**Stretched-exponential decay by direct transfer to random acceptors**

**Statement.** An excited donor decays by itself at the rate 1/τ. It can also hand its excitation to acceptors of number density n, placed at random in d dimensions. An acceptor at distance r takes the excitation at the rate w(r) = (1/τ)(R₀/r)^s, with s > d. The probability that the donor is still excited at time t, averaged over the acceptor positions, is

S(t) = exp[−t/τ − n V_d R₀^d Γ(1 − d/s) (t/τ)^(d/s)].

Here V_d is the volume of the unit ball (V₁ = 2, V₂ = π, V₃ = 4π/3) and Γ is the gamma function. For d = 3 and s = 6 this becomes

S(t) = exp[−t/τ − γ√(t/τ)], γ = √π (4π/3) n R₀³.

**Premises and conventions.**
- The donor sits at the origin and is excited at t = 0, so S(0) = 1.
- Acceptors are immobile, and their positions are independent and uniformly distributed.
- Each acceptor is ready to accept at all times, and its rate does not depend on the other acceptors.
- Transfer is irreversible, and donors do not exchange excitation with one another.
- R₀ is the distance at which w = 1/τ. The scaled time is u = t/τ.

The problems below prove the statement in steps and then apply it.

**Problem 1. One fixed arrangement**

Acceptors sit at distances r₁, …, r_N from the donor. Show that the donor is still excited at time t with probability

P(t) = exp(−t/τ) · exp[−w(r₁)t] · … · exp[−w(r_N)t].

*Solution.* The decay channels are independent, so their rates add:

dP/dt = −[1/τ + w(r₁) + … + w(r_N)] P.

The bracket is constant in time because the acceptors do not move. With P(0) = 1 the solution is a single exponential, which splits into the stated product. For one arrangement the decay is therefore exponential. Any other shape of S(t) comes from the average over arrangements.

**Problem 2. The average over positions**

Show that, for an infinite system of density n,

S(t) = exp[−t/τ − n J(t)], J(t) = ∫ {1 − exp[−w(r)t]} dᵈr,

provided that J(t) is finite.

*Solution.* Put N acceptors into a ball of volume Ω = N/n centred on the donor. The positions are independent, so the average of the product in Problem 1 is the product of the averages. One factor averages to

(1/Ω) ∫_Ω exp[−w(r)t] dᵈr = 1 − J_Ω/Ω = 1 − nJ_Ω/N,

where J_Ω is the integral J restricted to the ball. Hence

S_N(t) = exp(−t/τ) (1 − nJ_Ω/N)^N.

Let N grow at fixed n. Then J_Ω tends to J, and N ln(1 − nJ_Ω/N) tends to −nJ. This gives the stated form.

If J is infinite, the inequality 1 − x ≤ exp(−x) gives S_N ≤ exp(−t/τ − nJ_Ω), which tends to zero.

**Problem 3. The integral over space**

Show that, for s > d,

J(t) = V_d R₀^d Γ(1 − d/s) u^(d/s),

and that J is infinite for 0 < s ≤ d and t > 0.

*Solution.* A ball of radius r has the volume V_d r^d, so the volume element of a shell is V_d d(r^d). Write α = d/s and substitute x = u(R₀/r)^s. Then r^d = R₀^d u^α x^(−α). As r runs from 0 to ∞, x runs from ∞ to 0, and reversing the limits cancels the minus sign of the derivative:

J = V_d R₀^d u^α ∫₀^∞ (1 − e^(−x)) α x^(−α−1) dx.

Near x = 0 the integrand behaves as αx^(−α). This is integrable if α < 1, that is, if s > d, and it is not integrable if α ≥ 1. The small-x end belongs to large r, so for s ≤ d the distant acceptors make J diverge.

For 0 < α < 1, integrate by parts:

∫₀^∞ (1 − e^(−x)) α x^(−α−1) dx = [−(1 − e^(−x)) x^(−α)]₀^∞ + ∫₀^∞ x^(−α) e^(−x) dx.

The boundary term behaves as x^(1−α) at small x and as x^(−α) at large x, so it vanishes at both ends. The remaining integral is Γ(1 − α). Inserting J into Problem 2 proves the general statement. Since Γ(1/2) = √π, the case d = 3, s = 6 follows as well.

**Problem 4. The decay rate falls with time**

For d = 3 and s = 6, show that the instantaneous decay rate k(t) = −d ln S/dt is

k(t) = 1/τ + γ/(2√(tτ)),

and that transfer contributes more to it than the donor's own decay until t* = γ²τ/4.

*Solution.* Differentiate −ln S = t/τ + γ√(t/τ). The second term gives γ/(2√(tτ)), which decreases with t. It equals 1/τ when √(t/τ) = γ/2, that is, at t = t*. Before t* it is larger and afterwards smaller.

**Problem 5. The distribution of transfer rates**

Let y be a donor's total transfer rate, summed over all its acceptors and multiplied by τ. For d = 3 and s = 6, show that y has the probability density

p(y) = [γ/(2√π)] y^(−3/2) exp[−γ²/(4y)], y > 0,

and that the fraction of donors with y < Y is erfc[γ/(2√Y)].

*Solution.* By Problems 1 to 3 the average of exp(−yu) over donors is exp(−γ√u). A Laplace transform determines its distribution, so it suffices to show that p has this transform.

Substitute z = γ/(2√y). Then p(y) dy becomes (2/√π) exp(−z²) dz on z > 0, after the limits are reversed. With b = γ√u/2 the transform is (2/√π) I(b), where

I(b) = ∫₀^∞ exp(−z² − b²/z²) dz.

Differentiation gives dI/db = −2b ∫₀^∞ z^(−2) exp(−z² − b²/z²) dz. The substitution z = b/v turns the right-hand side into −2I(b). Since I(0) = √π/2, it follows that I(b) = (√π/2) exp(−2b), and the transform is exp(−2b) = exp(−γ√u), as required.

The condition y < Y means z > γ/(2√Y). Integrating (2/√π) exp(−z²) over that range gives the stated erfc.

The stretched exponential is thus a mixture of plain exponentials. Donors with a near acceptor have a large y and tend to leave first, which is why k(t) falls.

**Problem 6. The yield**

Let η be the fraction of excited donors that decay through their own channel instead of by transfer. For d = 3 and s = 6, show that, with q = γ/2,

η = 1 − √π q exp(q²) erfc(q).

*Solution.* At time t the own channel drains the donors at the rate S(t)/τ, so η = ∫₀^∞ exp(−u − 2q√u) du. Put u = x²:

η = ∫₀^∞ 2x exp(−x² − 2qx) dx = ∫₀^∞ (2x + 2q) exp(−x² − 2qx) dx − 2q ∫₀^∞ exp(−x² − 2qx) dx.

The first integral on the right is 1. In the second, complete the square: x² + 2qx = (x + q)² − q². It then equals exp(q²)(√π/2) erfc(q), and the result follows.

The mean time that a donor stays excited is ∫₀^∞ S dt = ητ. The integrand of η decreases as q grows, so η decreases with the acceptor density.

**Problem 7. Er³⁺ quenched by OH groups in a silicate glass film**

A model waveguide film of silicate glass on a silicon chip contains excited Er³⁺ ions as donors and OH groups as acceptors. The premises above are taken to hold, with d = 3 and an assumed exponent s = 6. The other assumed parameters are τ = 10 ms, R₀ = 1.2 nm and an OH density n = 5 × 10¹⁹ cm⁻³.

(a) Find γ, t* and the decay curve.
(b) Find the time at which S = 1/e, and compare it with the mean excited time.
(c) Find the yield, and the OH density that lowers it to one half.
(d) Bound the effect of a smallest Er–OH distance and of the film's faces on S(τ).

*Solution.*

(a) The definition gives γ = √π (4π/3) n R₀³ = 0.641. By Problem 4, transfer to OH outweighs the ions' own decay until t* = 1.03 ms. The decay curve is as follows.

| t/τ | S with OH | S without OH | τk with OH |
|---|---|---|---|
| 1/4 | 0.565 | 0.779 | 1.64 |
| 1 | 0.194 | 0.368 | 1.32 |
| 4 | 0.00508 | 0.0183 | 1.16 |

By Problem 5, a fraction erfc(γ/2) = 0.650 of the ions have a total transfer rate below 1/τ.

The probability S that an ion is still excited is plotted on a logarithmic scale against t/τ, without OH, at the film's OH density of 5 × 10¹⁹ cm⁻³ and at four times that density, with R₀ = 1.2 nm held fixed. Without OH the decay is a straight line, whereas with OH the curves fall most steeply at the start and then flatten. The higher density makes both the early drop and the bend more pronounced.

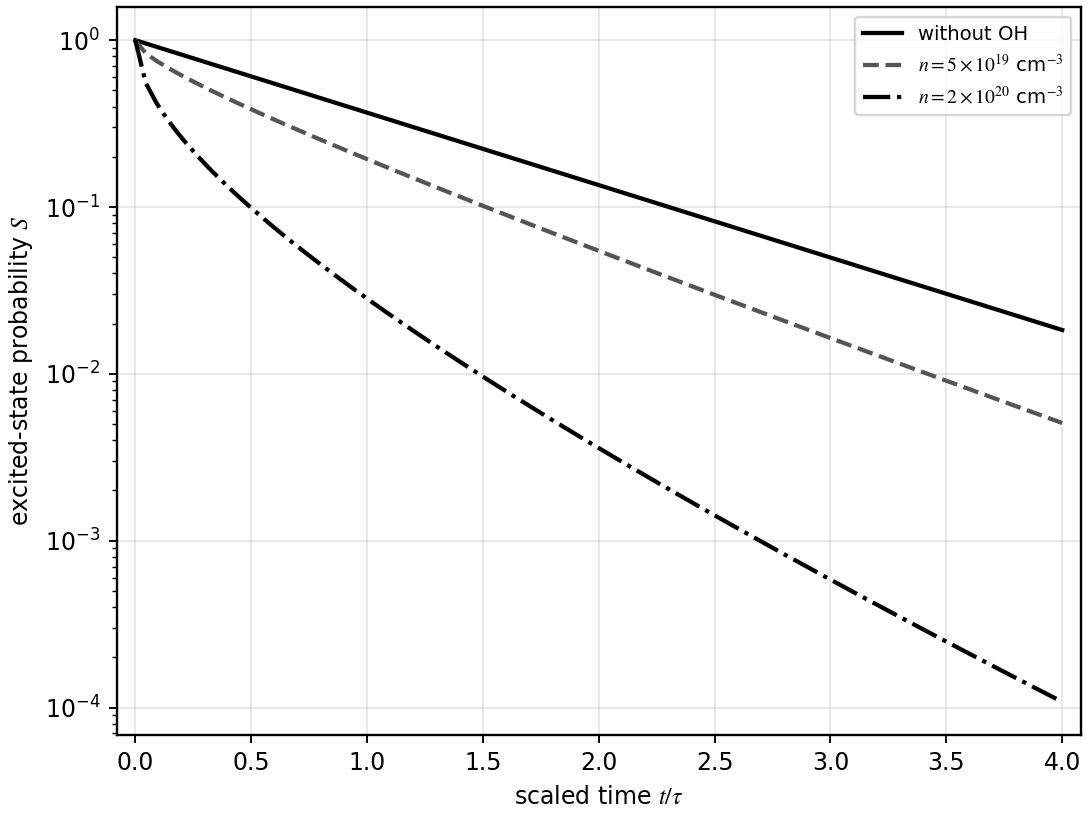

(b) S = 1/e requires u + γ√u = 1, a quadratic equation for √u. Its positive root is √u = [√(γ² + 4) − γ]/2, so t = 5.32 ms. The mean excited time is ητ = 5.90 ms, which is longer. For a single exponential the two times would be equal.

(c) Problem 6 with q = γ/2 gives η = 0.590. Setting η = 1/2 and solving for q numerically gives q = 0.433. Since γ = 2q is proportional to n, the corresponding density is

n = 2q/[√π (4π/3) R₀³] = 6.75 × 10¹⁹ cm⁻³.

(d) Assume that no OH group lies closer to an ion than a = 0.3 nm, and that the ion lies at least L = 20 nm from each face of the film. Outside the excluded core, and inside the film, the OH density is still n. Two regions then drop out of J:
- The core r < a. There the integrand is at most 1, so nJ loses at most (4π/3) n a³.
- Some or all of the region r > L. There the integrand is at most w(r)t, so nJ loses at most n ∫_L^∞ w(r)t 4πr² dr = (4π/3) n R₀⁶ u/L³.

At t = τ the sum of the two bounds is B = 0.00573. The corrected S(τ) therefore lies between the tabulated value and exp(B) times that value, with exp(B) = 1.0057.